Voltage sharing in a series string of SiC Schottky diodes

I have n = 5 diodes, each with the limit Vd = 650 V, blocking a bus of Vs = 2000 V. Each has a balancing resistor R and a linear capacitor C in parallel, identical along the string.

My model gives diode k a fixed reverse leakage I_k and a fixed switching charge Q_k, the charge that passes through the diode itself during turn-off. Each value may lie anywhere in its band, independently of the other diodes. The full band widths (maximum minus minimum) are assumed: ΔI = 50 µA and ΔQ = 10 nC. I treat steady blocking with R alone and turn-off with C alone, the capacitors starting at zero voltage. I also take n ≥ 2 and nVd > Vs.

WRONG ATTEMPT (its limits on R and C are false)

The string current I is common, so I = V_k/R + I_k. Summing the voltages to Vs gives, with Ī the mean leakage,

V₁ = Vs/n + R(Ī − I₁).

The mean sits at mid-band, so the least leaky diode has Ī − I₁ = ΔI/2. Requiring V₁ ≤ Vd gives

R ≤ 2(nVd − Vs)/(nΔI) = 10 MΩ.

The same reasoning with charge gives

C ≥ nΔQ/[2(nVd − Vs)] = 20 pF.

Symptom

I put diode 1 at the bottom of the leakage band and the other four at the top, which the model allows. With R = 10 MΩ the circuit equations give 800 V on diode 1 and 300 V on each of the others. The sum is Vs, as it must be, but diode 1 is 150 V over its limit.

Faulty line

"Ī − I₁ = ΔI/2." The mean is not pinned to mid-band: it moves with the other n − 1 leakages. I had set one extreme diode against an average string.

Mended derivation

I write the mismatch as a sum over the other diodes:

Ī − I₁ = (1/n) Σ_{k≠1} (I_k − I₁).

Each of the n − 1 terms is at most ΔI, and all reach ΔI together when diode 1 is at the minimum and the rest are at the maximum. Hence

V₁,max = [Vs + (n − 1)RΔI]/n.

Setting this ≤ Vd:

R ≤ (nVd − Vs)/[(n − 1)ΔI] = 6.25 MΩ.

Both lines start at Vs/n = 400 V, but the mended one climbs more steeply with R. They give the voltage on the least leaky diode for n = 5, Vs = 2000 V and ΔI = 50 µA, with the other diodes at the top of the band or, wrongly, with the mean held at mid-band. The mended line crosses Vd at 6.25 MΩ; the wrong one gets there only at 10 MΩ, where the mended line already stands at 800 V.

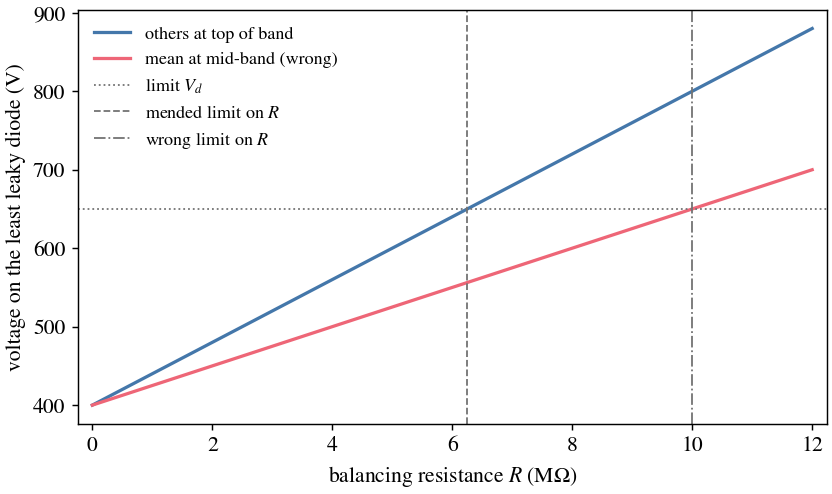

During turn-off the same total charge Q passes every position in the string, so Q = CV_k + Q_k. This is the static equation with I → Q/C, I_k → Q_k/C and R → 1. The worst diode now has the smallest Q_k, and

V₁,max = [Vs + (n − 1)ΔQ/C]/n,

C ≥ (n − 1)ΔQ/(nVd − Vs) = 32 pF.

Size of the error

The wrong R is too large, and the wrong C too small, by the same factor:

2(n − 1)/n = 1.6 for n = 5.

The factor is 1 at n = 2, so a two-diode check cannot expose the slip; it grows towards 2 for long strings. The wrong C also puts 800 V on the worst diode. These voltages do not depend on the assumed ΔI and ΔQ, because the products RΔI and ΔQ/C at the wrong limits contain n, Vd and Vs alone.